# Two expansions for the line separation C of an AB spectrum

For two coupled spins 1/2, the separation of the first and third lines, counted from high frequency, is $C=\sqrt{\Delta\nu^2+J^2}$. The root can be expanded from the shift difference $\Delta\nu$ or from the coupling $J$. The model pair here has $J=12$ Hz and shifts 0.04 ppm apart, so only $\Delta\nu$ grows with field.

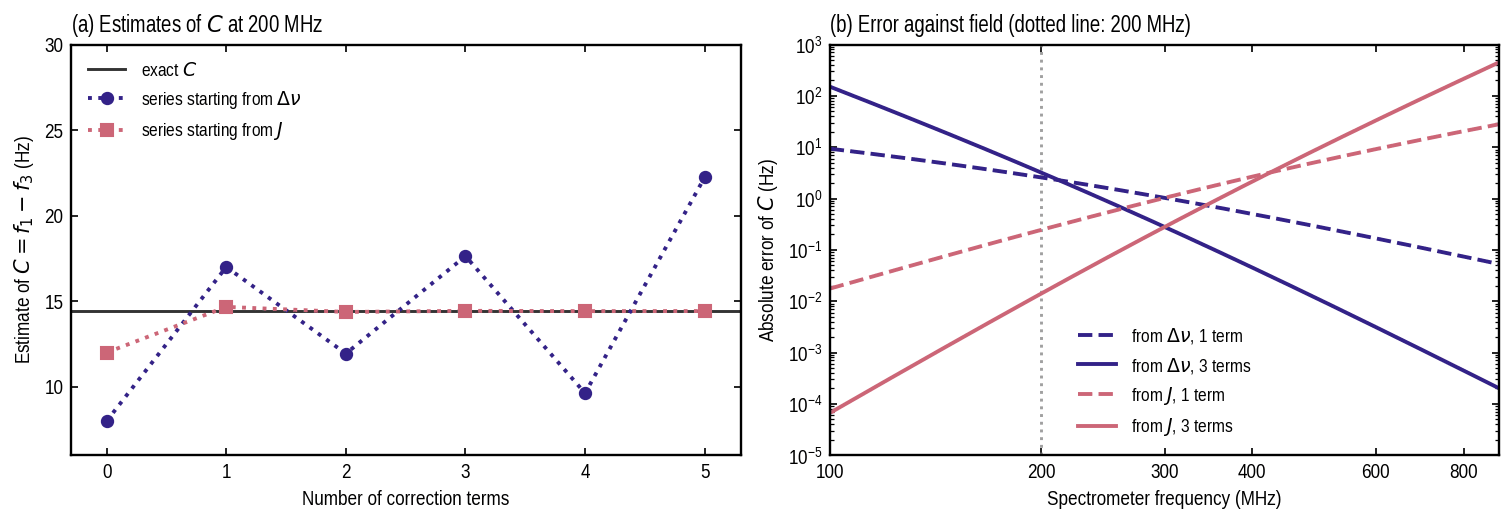

1. **In (a), from two corrections on, the blue points swing ever wider around the exact line, while the salmon points settle.** At 200 MHz $\Delta\nu=8$ Hz. The blue series runs in powers of $(12/8)^2=2.25$, outside the binomial series' radius of convergence; the salmon series runs in powers of $(8/12)^2\approx0.44$.

2. **In (b), the two dashed curves cross at the same field as the two solid ones.** Multiply that field by 0.04 ppm and you recover $J$. Exchanging $\Delta\nu$ and $J$ leaves $C$ unchanged, so at equality the two expansions are identical at every order. Below this field start from $J$, above it from $\Delta\nu$.

3. **Just left of that crossing, solid blue still lies below dashed blue.** The series already diverges there, yet three terms beat one: the shrinking binomial coefficients initially outweigh the growing powers. The advantage ends where the blue curves meet, slightly right of the dotted line. The salmon curves meet at the mirror position on the logarithmic axis, because the ratio of the two errors within a series depends only on $\Delta\nu/J$.

4. **Far into its own territory, each solid curve is much steeper than its dashed partner.** The first omitted term sets the error. For blue it falls towards $B^{-3}$ with one correction and $B^{-7}$ with three, where $B$ is the field; for salmon it rises from low field as $B^4$ and $B^8$.

5. **A horizontal line at $10^{-1}$ Hz leaves a gap between the solid curves.** Inside it, none of the four truncations reaches that accuracy, because the expansion ratio is too close to 1. There, evaluate the root itself.